Dear colleague,

The Buckingham polarisation potential binds an electron if and only if, in atomic units, the polarisability exceeds three times the square of the cut-off radius. I derive this for you below, together with the scattering length and the threshold of every further s level.

**Premises**

I use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are then in Bohr radii $a_0$, energies in hartrees and polarisabilities in $a_0^3$. The results hold under three premises.

1. One non-relativistic electron moves about a neutral, spherically symmetric atom fixed at the origin.
2. The atom acts on it through a local, spin-independent central potential. There is no exchange term, and no orthogonality to occupied orbitals is imposed.
3. The potential has the Buckingham form, with constants $\alpha>0$ and $r_c>0$:

$$V(r)=-\frac{\alpha}{2\,(r^2+r_c^2)^2}.\tag{1}$$

For $r\gg r_c$ this tends to $-\alpha/(2r^4)$, the energy $-\alpha F^2/2$ of an atom of static dipole polarisability $\alpha$ in the electron's field $F=1/r^2$. The cut-off radius $r_c$ keeps the potential finite at the origin.

For an s wave I write the wave function as $u(r)/r$ and the energy as $E=-\kappa^2/2$, with $\kappa\ge0$. The Schrödinger equation becomes

$$\frac{d^2u}{dr^2}+\left[\frac{\alpha}{(r^2+r_c^2)^2}-\kappa^2\right]u=0,\qquad u(0)=0,\tag{2}$$

where the boundary condition keeps $u/r$ finite. By a bound level I mean a solution with $\kappa>0$ for which $\int_0^\infty u^2\,dr$ is finite.

**A change of variable**

Map the half-line onto the interval $0\le\theta<\pi/2$ by setting

$$r=r_c\tan\theta,\qquad u=\sqrt{r^2+r_c^2}\;w(\theta)=\frac{r_c\,w}{\cos\theta}.\tag{3}$$

Then $d/dr=(\cos^2\theta/r_c)\,d/d\theta$. With a prime for $d/d\theta$, the first two derivatives are

$$\frac{du}{dr}=w'\cos\theta+w\sin\theta,\qquad \frac{d^2u}{dr^2}=\frac{\cos^3\theta}{r_c}\,(w''+w),$$

since the two terms in $w'\sin\theta$ cancel in the second. The potential term of (2) is

$$\frac{\alpha\,u}{(r^2+r_c^2)^2}=\frac{\cos^3\theta}{r_c}\,\frac{\alpha}{r_c^2}\,w,$$

which carries the same factor $\cos^3\theta/r_c$. Dividing (2) by that factor gives

$$-w''+\frac{q^2}{\cos^4\theta}\,w=\xi^2w,\qquad w(0)=0,\tag{4}$$

with the dimensionless parameters

$$q=\kappa r_c,\qquad \xi=\sqrt{1+\frac{\alpha}{r_c^2}}>1.\tag{5}$$

The normalisation integral becomes

$$\int_0^\infty u^2\,dr=r_c^3\int_0^{\pi/2}\frac{w^2}{\cos^4\theta}\,d\theta.\tag{6}$$

Thus the number of bound s levels depends on $\alpha$ and $r_c$ through the single combination $\xi$.

**The zero-energy wave and the scattering length**

At $E=0$ we have $q=0$, and (4) reduces to $w''+\xi^2w=0$. The solution that vanishes at the origin is $\sin\xi\theta$, up to a constant factor. In the original variable,

$$u_0(r)=\sqrt{r^2+r_c^2}\;\sin\!\left[\xi\arctan\frac{r}{r_c}\right].\tag{7}$$

I define the scattering length $a$ by the asymptotic form $u_0\propto r-a$. At large $r$,

$$\arctan\frac{r}{r_c}=\frac{\pi}{2}-\frac{r_c}{r}+O(r^{-3}),\qquad \sqrt{r^2+r_c^2}=r+O(r^{-1}).$$

Expanding the sine in (7) about $\pi\xi/2$ therefore gives

$$u_0=r\sin\frac{\pi\xi}{2}-\xi r_c\cos\frac{\pi\xi}{2}+O(r^{-1}).\tag{8}$$

When $\sin(\pi\xi/2)\neq0$, you can factor it out and read off

$$\boxed{a=\xi r_c\cot\frac{\pi\xi}{2}}\tag{9}$$

The weak-coupling limit checks the sign and the factor. For small $\alpha/r_c^2$ we have $\xi=1+\alpha/(2r_c^2)+O(\alpha^2)$, and $\cot(\pi/2+x)=-x+O(x^3)$. Hence $a=-\pi\alpha/(4r_c)$ to first order in $\alpha$, which equals the first Born approximation,

$$2\int_0^\infty V r^2\,dr=-\alpha\int_0^\infty\frac{r^2\,dr}{(r^2+r_c^2)^2}=-\frac{\pi\alpha}{4r_c}.$$

At $\xi=2k$, with $k=1,2,\dots$, the term linear in $r$ drops out of (8) and $a$ diverges. The wave then tends to the constant $(-1)^{k+1}\,2k\,r_c$. For $k=1$, for example,

$$u_0=\frac{2r_c\,r}{\sqrt{r^2+r_c^2}}\;\longrightarrow\;2r_c .$$

For every $\xi$, then, $u_0$ either grows linearly or approaches a non-zero constant, so there is no normalisable s state at $E=0$.

**Counting the bound levels**

To prove that the values $\xi=2k$ are the binding thresholds, I hold $q$ fixed and read (4) as an eigenvalue problem for $\xi^2$. Consider the quotient

$$Q_q[w]=\frac{\displaystyle\int_0^{\pi/2}\left(w'^2+\frac{q^2w^2}{\cos^4\theta}\right)d\theta}{\displaystyle\int_0^{\pi/2}w^2\,d\theta}$$

on the functions that vanish at both ends of the interval and make these integrals finite.

A bound solution of (2) and its derivative decay as $e^{-\kappa r}$, because $V$ is integrable at infinity. Its $w$ therefore belongs to this class. Conversely, a solution of (4) in this class with $q>0$ gives a normalisable $u$, by (6).

The interval is finite and the term $q^2/\cos^4\theta$ is non-negative, so the operator on the left of (4) has a discrete spectrum $\lambda_1(q)<\lambda_2(q)<\dots$. Each eigenvalue is simple, since $w(0)=0$ fixes a solution up to a factor. The bound s levels thus correspond one to one to the solutions of

$$\lambda_k(q)=\xi^2,\qquad q>0.\tag{10}$$

By the min–max theorem, valid for a self-adjoint operator bounded below with discrete spectrum, $\lambda_k(q)$ is the smallest value that the maximum of $Q_q$ can take on a $k$-dimensional space of such functions. Four properties follow.

*The value at $q=0$.* The eigenfunctions that vanish at $0$ and $\pi/2$ are $\sin 2k\theta$. Hence $\lambda_k(0)=4k^2$.

*Strict growth.* For $q_2>q_1\ge0$, the inequality $1/\cos^4\theta\ge1$ gives $Q_{q_2}\ge Q_{q_1}+q_2^2-q_1^2$. Every function admissible for $q_2$ is admissible for $q_1$, so the eigenvalues obey the same inequality. Each $\lambda_k$ therefore increases strictly and without bound, and

$$\lambda_k(q)\ge4k^2+q^2.\tag{11}$$

*Continuity for $q>0$.* For $q_2>q_1>0$ we also have $Q_{q_2}\le(q_2/q_1)^2\,Q_{q_1}$. This confines $\lambda_k(q_2)$ between $\lambda_k(q_1)$ and $(q_2/q_1)^2\lambda_k(q_1)$, which proves continuity.

*Continuity at $q=0$.* Choose an angle $b$ with $0<b<\pi/2$. Take the $k$ trial functions equal to $\sin(j\pi\theta/b)$ for $\theta\le b$ and to zero beyond, with $j=1,\dots,k$. Any combination of them satisfies $\int w'^2\,d\theta\le(k\pi/b)^2\int w^2\,d\theta$, and $1/\cos^4\theta\le1/\cos^4b$ wherever it is non-zero. Therefore

$$\lambda_k(q)\le\left(\frac{k\pi}{b}\right)^2+\frac{q^2}{\cos^4b}.\tag{12}$$

Let $q\to0$ first and $b\to\pi/2$ afterwards. The right side tends to $4k^2$, and together with (11) this gives $\lambda_k(q)\to4k^2$.

As $q$ runs through the positive numbers, $\lambda_k(q)$ thus takes every value above $4k^2$ once and takes no other value. Equation (10) has one root $q_k$ if $\xi>2k$, and none otherwise. Since $\lambda_k<\lambda_{k+1}$ and both increase with $q$, the roots are ordered as $q_1>q_2>\dots$. The index $k$ therefore counts the levels $E_k=-q_k^2/(2r_c^2)$ from the deepest upwards.

**The thresholds**

The $k$-th s level is bound if and only if

$$\boxed{\xi>2k,\quad\text{that is,}\quad \alpha>(4k^2-1)\,r_c^2}\tag{13}$$

Putting (10) into (11) bounds its binding energy:

$$0<-E_k\le\frac{\xi^2-4k^2}{2r_c^2}.\tag{14}$$

At fixed $r_c$ the level therefore emerges from $E=0$ as $\xi$ rises through $2k$.

The first level needs $\alpha>3r_c^2$. For angular momentum $l>0$, the centrifugal term $l(l+1)/(2r^2)$ raises the energy expectation value of every radial function. If there is no bound s level, there is consequently no bound level of any $l$, which proves my opening statement.

The number of bound s levels is the number of positive integers $k$ with $2k<\xi$:

$$N=\left\lceil\frac{\xi}{2}\right\rceil-1,\tag{15}$$

where $\lceil x\rceil$ is the smallest integer not below $x$. Since $N<\xi/2$, it is finite for every $r_c>0$. At fixed $\alpha$ it grows without limit, as $\sqrt{\alpha}/(2r_c)$, when $r_c\to0$.

You can read the same count from the zero-energy wave. The nodes of (7) at $r>0$ lie where $\xi\theta=k\pi$ with $\theta<\pi/2$, that is, at

$$r_k=r_c\tan\frac{k\pi}{\xi},\qquad 2k<\xi.\tag{16}$$

There is one node for each bound level, and the $k$-th node moves in from infinity as the $k$-th level appears.

The scattering length marks each threshold by a pole. With $\xi=2k+\delta$, the cotangent in (9) equals $\cot(\pi\delta/2)$, so that

$$a=\frac{4k\,r_c}{\pi\delta}+O(1)\qquad(\delta\to0).$$

As the attraction grows through a threshold, $a$ goes to $-\infty$ and returns from $+\infty$. It is negative for $2k-1<\xi<2k$ and positive for $2k<\xi<2k+1$. Within this model, a positive scattering length tells you that at least one level is bound, whereas a negative one is compatible with any number of levels.

**Numerical illustration: a model of potassium**

I represent an electron near a neutral potassium atom by (1), with an assumed polarisability of 290 $a_0^3$. All the numbers below belong to this model. By (13), the $k$-th s level is bound when the cut-off radius lies below

$$r_c^{(k)}=\sqrt{\frac{\alpha}{4k^2-1}}.$$

| Level $k$ | Threshold $\xi$ | Threshold $\alpha/r_c^2$ | $r_c^{(k)}$ in $a_0$ |
|---|---|---|---|
| 1 | 2 | 3 | 9.83 |
| 2 | 4 | 15 | 4.40 |
| 3 | 6 | 35 | 2.88 |

An assumed cut-off radius of 4 $a_0$ lies between the second and third entries. It gives $\xi=$ 4.37, so (15) yields two bound s levels. By (16) the zero-energy wave has its nodes at 3.50 $a_0$ and 29.7 $a_0$, and by (9) the scattering length is 26.3 $a_0$. Solving (4) numerically, by collocation in the functions $\sin2n\theta$, gives binding energies of 4.40 eV and 0.0307 eV, both within the bound (14).

Raising the cut-off radius to an assumed 5 $a_0$ carries the model across the threshold at 4.40 $a_0$. Now $\xi=$ 3.55: the second level is gone, one s level remains bound, and the scattering length has passed through its pole to the negative value −20.8 $a_0$.

The zero-energy wave loses its outer node together with the second level, as you can see in the plot of (7) and its asymptote (8) for both cut-off radii at $\alpha=$ 290 $a_0^3$. For $r_c=$ 4 $a_0$ the wave has two nodes at $r>0$, and its asymptote crosses zero at $r=a=$ 26.3 $a_0$. For $r_c=$ 5 $a_0$ it has only one, and its asymptote would reach zero only if extended to negative $r$, which is what $a<0$ means.

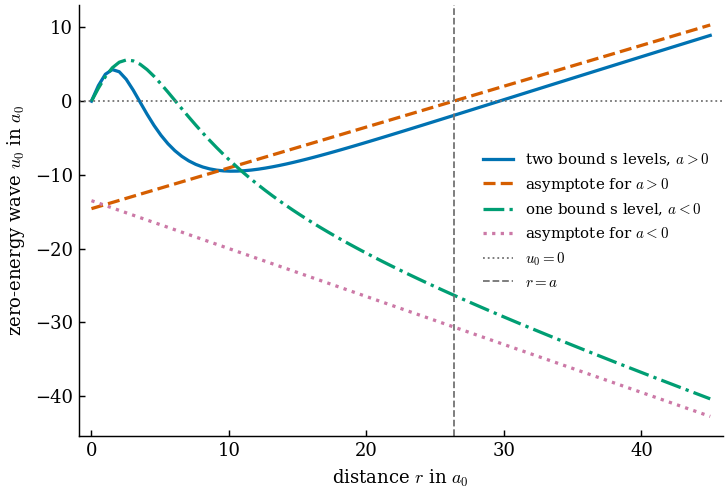

